# Longitudinal, electric and magnetic vector harmonics, with an inverse problem for a gold nanoparticle

## Statement

Let $\hat{\mathbf r}$ be the radial unit vector, $\mathbf L=-i\,\mathbf r\times\nabla$, and $Y_{\ell m}$ the orthonormal spherical harmonics with Condon–Shortley phases. With $\mathbf e_{\pm1}=\mp(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$ and $\mathbf e_0=\hat{\mathbf z}$, the coupled basis is

$$\mathbf Y_{J\ell M}=\sum_{m,q}\langle \ell m\,1q|JM\rangle\,Y_{\ell m}\,\mathbf e_q,\qquad \ell=J-1,\,J,\,J+1 .$$

For $J\ge1$ the longitudinal, electric and magnetic harmonics are

$$\mathbf N_{JM}=\hat{\mathbf r}\,Y_{JM}=\sqrt{\tfrac{J}{2J+1}}\,\mathbf Y_{J,J-1,M}-\sqrt{\tfrac{J+1}{2J+1}}\,\mathbf Y_{J,J+1,M},$$

$$\mathbf E_{JM}=\frac{r\nabla Y_{JM}}{\sqrt{J(J+1)}}=\sqrt{\tfrac{J+1}{2J+1}}\,\mathbf Y_{J,J-1,M}+\sqrt{\tfrac{J}{2J+1}}\,\mathbf Y_{J,J+1,M},$$

$$\mathbf M_{JM}=\frac{\mathbf L Y_{JM}}{\sqrt{J(J+1)}}=\mathbf Y_{JJM}.$$

For $J=0$ there is one harmonic, $\mathbf N_{00}=-\mathbf Y_{010}$. Together they form a complete orthonormal set for square-integrable complex vector fields on the unit sphere, with inner product $\int \mathbf A^*\cdot\mathbf B\,d\Omega$.

## Inverse problem

A gold nanoparticle is modelled as a sphere of radius $R=$ 10 nm. Its surface displacement is axially symmetric about $z$, has no azimuthal component, and contains a breathing part ($J=0$) and a quadrupolar part ($J=2$):

$$\mathbf u=\sqrt{4\pi}\,\big(A_0\mathbf N_{00}+A_N\mathbf N_{20}+A_E\mathbf E_{20}\big).$$

The following readings, made for this exercise and rounded, refer to one instant. The polar component $u_\theta$ is positive towards increasing $\theta$.

| Reading | Value (nm) |
|---|---|
| $d_1=u_r(\theta=0)$ | 0.041 |
| $d_2=u_r(\theta=\pi/2)$ | 0.005 |
| $d_3=u_\theta(\theta=\pi/4)$ | −0.030 |

The reading errors are independent, with standard error $s=$ 0.001 nm each, rounding included. Find the three amplitudes, the coupled-basis amplitudes $g_1,g_3$ of $\sqrt{4\pi}\,\mathbf Y_{210}$ and $\sqrt{4\pi}\,\mathbf Y_{230}$, and the volume-averaged strain and stress.

For the stress, the sphere is a linearly elastic single crystal with a cubic axis along $z$, stress-free at zero displacement and without thermal strain. It has the bulk stiffness $C_{11}=$ 192.44 GPa and $C_{12}=$ 162.98 GPa (compiled room-temperature values for Au, listed by D. N. Blaschke). $R$ and the stiffness are taken as free of error.

## Answer

$$A_0=\frac{d_1+2d_2}{3},\qquad A_N=\frac{2(d_1-d_2)}{3\sqrt5},\qquad A_E=-\sqrt{\tfrac{8}{15}}\,d_3,$$

$$g_1=\frac{2\sqrt2}{15}(d_1-d_2-3d_3),\qquad g_3=-\frac{2\sqrt3}{15}(d_1-d_2+2d_3).$$

With bars for volume averages,

$$\bar\varepsilon_{zz}=\frac{A_0+\sqrt2\,g_1}{R},\qquad \bar\varepsilon_{xx}=\bar\varepsilon_{yy}=\frac{A_0-g_1/\sqrt2}{R},$$

$$\bar\sigma_{zz}-\bar\sigma_{xx}=(C_{11}-C_{12})\frac{3g_1}{\sqrt2\,R},\qquad \tfrac13\,\mathrm{tr}\,\bar\sigma=(C_{11}+2C_{12})\frac{A_0}{R}.$$

| Quantity | Estimate | Standard error | Unit |
|---|---|---|---|
| $A_0$ | 0.01700 | 0.00075 | nm |
| $A_N$ | 0.01073 | 0.00042 | nm |
| $A_E$ | 0.02191 | 0.00073 | nm |
| $g_1$ | 0.02376 | 0.00063 | nm |
| $g_3$ | 0.00554 | 0.00057 | nm |
| $\bar\varepsilon_{zz}$ | 0.506 | 0.011 | % |
| $\bar\sigma_{zz}-\bar\sigma_{xx}$ | 0.1485 | 0.0039 | GPa |
| $\mathrm{tr}\,\bar\sigma/3$ | 0.881 | 0.039 | GPa |

The amplitude $g_3$ lies more than five standard errors from zero. A homogeneous strain would give $g_3=0$, as shown below, so the readings are inconsistent with a homogeneous strain at that level.

Without the $g_3$ term, the displacement overshoots the reading at the pole and is too small in magnitude at the other two, whereas the full field passes through all three. The curves show $u_r$ and $u_\theta$ against the polar angle, with $A_0=$ 0.01700 nm and $g_1=$ 0.02376 nm held fixed, and with $g_3$ either at its estimate of 0.00554 nm or set to zero.

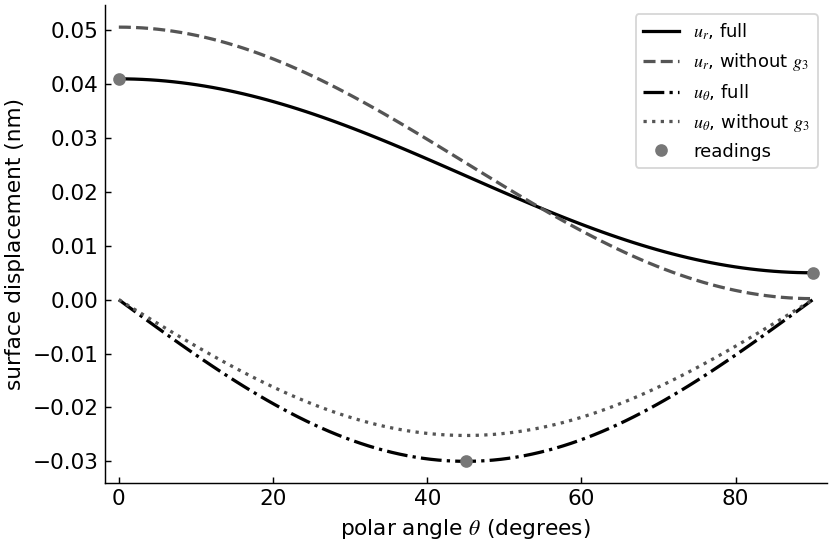

## Proof of the harmonic relations

**Magnetic and longitudinal.** A joint rotation of positions and vector components leaves the form of $\hat{\mathbf r}$ and $\mathbf L$ unchanged. Hence $\hat{\mathbf r}Y_{JM}$ and $\mathbf LY_{JM}$ transform like $Y_{JM}$, and each equals $\sum_\ell a_\ell\mathbf Y_{J\ell M}$ with $a_\ell$ independent of $M$. The $z$ components fix $a_\ell$ through

$$\langle J M\,10|JM\rangle=\frac{M}{\sqrt{J(J+1)}},\qquad \langle J{-}1\,M\,10|JM\rangle=\sqrt{\frac{J^2-M^2}{J(2J-1)}},$$

$$\langle J{+}1\,M\,10|JM\rangle=-\sqrt{\frac{(J+1)^2-M^2}{(J+1)(2J+3)}}.$$

Since $L_zY_{JM}=MY_{JM}$, the case $M=0$ gives $a_{J\pm1}=0$ for $\mathbf LY_{JM}$, and $M=J$ gives $a_J=\sqrt{J(J+1)}$. For $\hat{\mathbf r}Y_{JM}$,

$$\cos\theta\,Y_{JM}=\sqrt{\frac{J^2-M^2}{(2J-1)(2J+1)}}\,Y_{J-1,M}+\sqrt{\frac{(J+1)^2-M^2}{(2J+1)(2J+3)}}\,Y_{J+1,M}.$$

This has no $\ell=J$ term, so $M=J$ gives $a_J=0$. Division by the other two coupling coefficients at $M=0$ gives $a_{J-1}=\sqrt{J/(2J+1)}$ and $a_{J+1}=-\sqrt{(J+1)/(2J+1)}$. At $J=0$ the second value alone remains.

**Electric.** On functions of angle, $-\mathbf L^2$ is the Laplacian of the unit sphere. The components $n_i$ of $\hat{\mathbf r}$ satisfy $\mathbf L^2n_i=2n_i$ and $r\partial_jn_i=\delta_{ij}-n_in_j$. Because $\hat{\mathbf r}\cdot\nabla Y_{JM}=0$, the product rule gives

$$-\mathbf L^2(n_iY_{JM})=-2n_iY_{JM}+2r\partial_iY_{JM}-J(J+1)n_iY_{JM}.$$

Solving for the gradient multiplies each $\ell$ component of $\hat{\mathbf r}Y_{JM}$ by

$$1+\tfrac12\big[J(J+1)-\ell(\ell+1)\big],$$

which is $J+1$ for $\ell=J-1$ and $-J$ for $\ell=J+1$. Division by $\sqrt{J(J+1)}$ yields $\mathbf E_{JM}$.

**Orthonormality and completeness.** The products $Y_{\ell m}\mathbf e_q$ are orthonormal and complete. Clebsch–Gordan coupling is unitary at each $\ell$, so the $\mathbf Y_{J\ell M}$ are too. For each $J\ge1$ and $M$, the pair $(\mathbf N,\mathbf E)$ follows from $(\mathbf Y_{J,J-1,M},\mathbf Y_{J,J+1,M})$ by a real orthogonal matrix, which preserves both properties. ∎

## Derivation of the inferred values

**Amplitudes.** With $P_2=(3\cos^2\theta-1)/2$ and $\sqrt{4\pi}\,Y_{20}=\sqrt5\,P_2$,

$$u_r=A_0+\sqrt5\,A_NP_2,\qquad u_\theta=\sqrt{\tfrac56}\,A_E\frac{dP_2}{d\theta}=-\sqrt{\tfrac{15}{8}}\,A_E\sin2\theta .$$

The readings are therefore $d_1=A_0+\sqrt5A_N$, $d_2=A_0-\sqrt5A_N/2$ and $d_3=-\sqrt{15/8}\,A_E$. Their inversion gives the stated amplitudes. The harmonic relations at $J=2$ then give

$$g_1=\sqrt{\tfrac25}A_N+\sqrt{\tfrac35}A_E,\qquad g_3=-\sqrt{\tfrac35}A_N+\sqrt{\tfrac25}A_E .$$

**Mean strain.** For a continuously differentiable interior displacement, the divergence theorem gives

$$\bar\varepsilon_{ij}=\frac{3}{2R}\int\frac{d\Omega}{4\pi}\,(u_in_j+u_jn_i).$$

The factor $n_j$ is a combination of $\ell=1$ harmonics, while the Cartesian components of $\mathbf Y_{230}$ have $\ell=3$. Their integral vanishes, so $g_3$ drops out. The remaining surface field is

$$A_0\hat{\mathbf r}+\frac{g_1}{\sqrt2}(-n_x,-n_y,2n_z),$$

and $\int n_in_j\,d\Omega/4\pi=\delta_{ij}/3$ gives the stated strains. Conversely, a homogeneous strain gives surface components linear in $n_i$, hence $g_3=0$.

**Mean stress.** Hooke's law with uniform stiffness holds between averages. On the cubic axes, $\bar\sigma_{zz}=C_{11}\bar\varepsilon_{zz}+2C_{12}\bar\varepsilon_{xx}$ and $\bar\sigma_{xx}=(C_{11}+C_{12})\bar\varepsilon_{xx}+C_{12}\bar\varepsilon_{zz}$. Their difference and the trace give the stated stresses.

## How the errors carry through

Each estimate is linear, $f=\sum_kw_kd_k$. Independent errors of equal size give $s_f=s\sqrt{\sum_kw_k^2}$, hence

$$s_{A_0}=\frac{\sqrt5}{3}s,\qquad s_{A_N}=\frac{2\sqrt2}{3\sqrt5}s,\qquad s_{A_E}=\sqrt{\tfrac{8}{15}}\,s,$$

$$s_{g_1}=\frac{2\sqrt{22}}{15}s,\qquad s_{g_3}=\frac{2\sqrt2}{5}s .$$

The errors of $g_1$ and $g_3$ share the same readings. Their correlation coefficient is $4/\sqrt{6\cdot11}=$ 0.492.

The strain $\bar\varepsilon_{zz}$ combines the correlated estimates $A_0$ and $g_1$, so its error follows from the readings directly:

$$\bar\varepsilon_{zz}=\frac{3d_1+2d_2-4d_3}{5R},\qquad s_{\bar\varepsilon_{zz}}=\frac{\sqrt{29}}{5}\frac{s}{R}.$$

The stress errors are $3(C_{11}-C_{12})s_{g_1}/(\sqrt2R)$ for the difference and $(C_{11}+2C_{12})s_{A_0}/R$ for the mean normal stress.